# Margin comments on the critical two-dimensional nucleus with substrate mismatch energy

**The result.** A metal M is deposited from ions $\mathrm{M}^{z+}$ as a disc one atomic layer high on a foreign substrate. With step energy $\varepsilon>0$ per length, area $s$ per deposited atom, excess interfacial energy $\Delta\sigma$ per area and overpotential $\eta$, the critical radius and the barrier are

$$r^*=\frac{s\,\varepsilon}{ze\eta-s\,\Delta\sigma},\qquad G^*=\frac{\pi s\,\varepsilon^2}{ze\eta-s\,\Delta\sigma},\qquad ze\eta>s\,\Delta\sigma .$$

Here $e>0$ is the elementary charge and $\eta=E_{\rm eq}-E$, where $E$ is the electrode potential and $E_{\rm eq}$ the equilibrium potential of bulk M in the same electrolyte. Thus $\eta$ carries a sign and is positive on the cathodic side.

**Premises.**

1. Temperature, pressure, electrolyte composition and $E$ are fixed. $G$ denotes the free energy appropriate to these conditions, with electrons and ions exchanged with their reservoirs.
2. The island is a single layer with uniform $s$ and $\Delta\sigma$.
3. The step energy $\varepsilon$ depends neither on the direction of the step nor on its curvature.

## Comment 1: where $ze\eta$ comes from

Transferring one ion and $z$ electrons into bulk M changes the free energy by

$$\Delta\mu=\mu_{\rm M}-\tilde\mu_{\rm ion}-z\,\tilde\mu_{\rm el}.$$

At $E=E_{\rm eq}$ this is zero. Changing the potential to $E$ at fixed electrolyte composition leaves $\mu_{\rm M}$ and $\tilde\mu_{\rm ion}$ unchanged, with energies referred to the electrolyte. The electrons carry charge $-e$, so $\tilde\mu_{\rm el}$ shifts by $-e(E-E_{\rm eq})$. Hence

$$\Delta\mu=ze(E-E_{\rm eq})=-ze\eta .$$

A positive $\eta$ therefore lowers the free energy by $ze\eta$ for each atom added to the *bulk* deposit.

## Comment 2: what $\Delta\sigma$ must contain

An atom in the first layer is not a bulk atom. Let a substrate area $A$ be covered by a complete layer of $A/s$ atoms, with edges left out. Define $\Delta\sigma$ by

$$G_{\rm covered}-G_{\rm bare}=-\frac{A}{s}\,ze\eta+A\,\Delta\sigma .$$

So $\Delta\sigma$ is everything by which the layer differs from the same number of atoms in unstrained bulk M, including the loss of the bare substrate surface. The rearrangement of the double layer at fixed $E$ is part of this difference. It belongs in $\Delta\sigma$ and does not alter the factor $z$, which comes from the bulk reaction in Comment 1.

For a layer strained to fit the substrate, split the excess as

$$\Delta\sigma=\gamma+w_{\rm el},$$

where $w_{\rm el}$ is the elastic energy per area and $\gamma$ is the remainder. Take a rigid substrate, linear elasticity, an equal in-plane strain $f$ in both directions and no stress normal to the layer. The in-plane stress is then $Mf$, which defines the biaxial modulus $M$. Both directions do work, so for layer thickness $h$

$$w_{\rm el}=h\int_0^{f}2Mf'\,\mathrm df'=hMf^2 .$$

The square makes this contribution positive for tension and compression alike. The remainder $\gamma$ may have either sign.

## Comment 3: the free energy of a disc

A disc of radius $r$ covers the area $\pi r^2$ and has an edge of length $2\pi r$. Adding the edge energy to the expression in Comment 2 gives

$$G(r)=2\pi r\,\varepsilon-\frac{\pi r^2}{s}\,g,\qquad g=ze\eta-s\,\Delta\sigma .$$

The quantity $g$ is the net gain per atom before the edge is paid for. The mismatch term scales with area, as the electrochemical term does. It therefore changes the driving energy and leaves the edge term as it was.

## Comment 4: the maximum without a second-derivative test

For $g>0$, put $r^*=s\varepsilon/g$ and complete the square:

$$G(r)=\frac{\pi s\,\varepsilon^2}{g}-\frac{\pi g}{s}\,(r-r^*)^2 .$$

Expanding the square returns the linear term $2\pi\varepsilon r$ and the quadratic term $-\pi g r^2/s$, while the constants cancel. The second term is never positive and vanishes at $r=r^*$. The maximum therefore lies at $r^*$, and its height is

$$G^*=\frac{\pi s\,\varepsilon^2}{g}=\pi r^*\varepsilon .$$

This is half the edge energy $2\pi r^*\varepsilon$ of the critical disc. The area term has paid back the other half.

If $g\le 0$, then $G'(r)=2\pi\varepsilon-2\pi rg/s>0$ for every $r\geq 0$. The free energy rises with size and no critical disc exists.

## Comment 5: the same condition, atom by atom

Let the number of atoms $N=\pi r^2/s$ be treated as continuous. Adding $\mathrm dN$ atoms enlarges the area by $2\pi r\,\mathrm dr=s\,\mathrm dN$. The edge grows by $2\pi\,\mathrm dr=(s/r)\,\mathrm dN$, so

$$\frac{\mathrm dG}{\mathrm dN}=\frac{s\,\varepsilon}{r}-g .$$

Below $r^*$ the edge cost exceeds the gain, and the disc lowers its free energy by losing atoms. Above $r^*$ it does so by gaining them.

## Comment 6: why a disc gives the barrier

Consider an island of any shape, with area $A$ and perimeter $P$. The isoperimetric inequality $P\ge 2\sqrt{\pi A}$ gives

$$G=\varepsilon P-\frac{g}{s}A\;\ge\;2\varepsilon\sqrt{\pi A}-\frac{g}{s}A .$$

At $A^*=\pi r^{*2}$ the right side equals $G^*$. Growth from zero area to an area above $A^*$, with $A$ changing continuously, must pass through $A^*$. Every such path therefore reaches at least $G^*$. A path made of discs reaches $G^*$ and no more, so $G^*$ is the lowest barrier among all shapes under the stated premises.

## Comment 7: the shifted threshold

Write the net gain as

$$g=ze(\eta-\eta_0),\qquad \eta_0=\frac{s\,\Delta\sigma}{ze}.$$

A critical disc exists for $\eta>\eta_0$. If $\Delta\sigma>0$, the deposit needs a finite cathodic overpotential before a disc can grow. If $\Delta\sigma<0$, the threshold is negative and a first layer can nucleate at potentials where bulk M would dissolve. This is why $\eta$ must keep its sign. When $\Delta\sigma$ itself depends on potential, its value at the working potential enters $g$.

If $\varepsilon$ and $\Delta\sigma$ are independent of $\eta$, differentiation gives

$$\frac{\mathrm dG^*}{\mathrm d\eta}=-ze\,\frac{\pi s\,\varepsilon^2}{g^2}=-ze\,N^*,\qquad N^*=\frac{\pi r^{*2}}{s}.$$

The slope of the barrier thus counts the atoms in the critical disc, even though mismatch has changed that number.

## Comment 8: numbers for a model Co island on Cu(111)

The ion is $\mathrm{Co}^{2+}$, so $z=2$. The overpotential is 50 mV and the temperature 298 K. The island occupies the triangular lattice of the substrate, with an assumed site spacing $d$ of 0.25 nm. A rhombus with sides $d$ and angle $\pi/3$ holds one site, hence

$$s=\frac{\sqrt3}{2}\,d^2,$$

which is 0.0541 nm². The other parameters of the model are:

| Parameter | Assumed value |
|---|---|
| step energy $\varepsilon$ | 0.5 eV/nm |
| non-elastic excess $\gamma$ | 0.08 J/m² |
| biaxial modulus $M$ | 300 GPa |
| layer thickness $h$ | 0.2 nm |
| misfit strain $f$ | 2 % |

**Excess energy.** The elastic part $hMf^2$ is 0.0240 J/m², which brings $\Delta\sigma$ to 0.104 J/m². Per atom, $s\,\Delta\sigma$ is 0.0351 eV. The threshold $\eta_0$ is 17.6 mV, below the applied overpotential.

**Net gain.** The electrochemical term $ze\eta$ is 0.100 eV per atom. Subtracting the mismatch term leaves $g$ = 0.0649 eV.

**Critical disc.** The radius $r^*$ is 0.417 nm, corresponding to $N^*$ = 10.1 atoms in the continuous count. The barrier $G^*$ is 0.655 eV.

**Effect of the mismatch.** With $\Delta\sigma=0$ and the same $\varepsilon$, the radius would be 0.271 nm and the barrier 0.425 eV. Both are raised by the same factor $ze\eta/g$, here 1.54. Removing the elastic part alone, with $\gamma$ kept, would give a barrier of 0.583 eV. At the stated temperature the full excess energy multiplies the Boltzmann factor $\exp(-G^*/k_{\rm B}T)$ by 1.3 × 10⁻⁴ relative to $\Delta\sigma=0$.

The disc radius $r$ is varied in the plot of $G(r)$, with the overpotential fixed at 50 mV and the step energy at 0.5 eV/nm, for the full excess energy, for $\gamma$ alone and for $\Delta\sigma=0$. The curves start out together, because the edge term is the same in all three. As the excess energy increases, the maximum moves to a larger radius and a higher barrier.

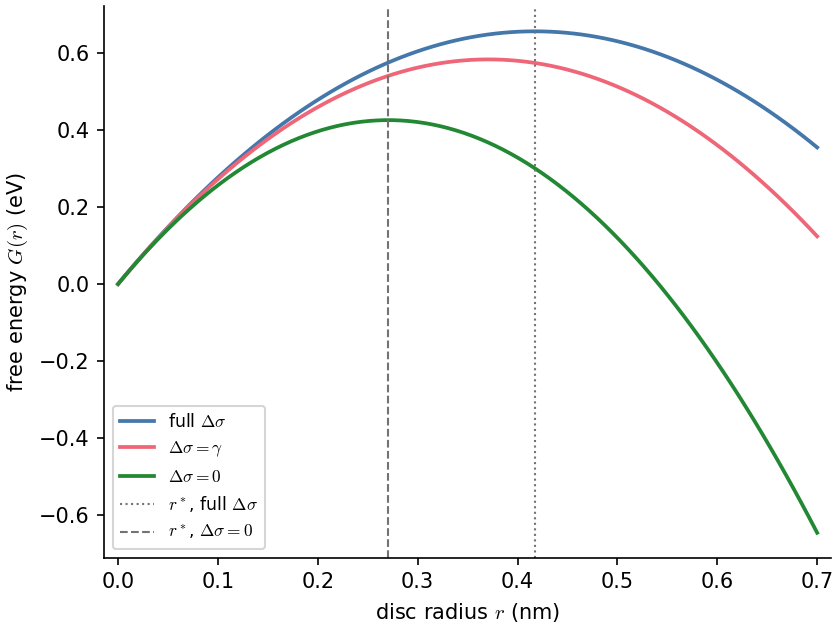

These values belong to the model with its assumed parameters.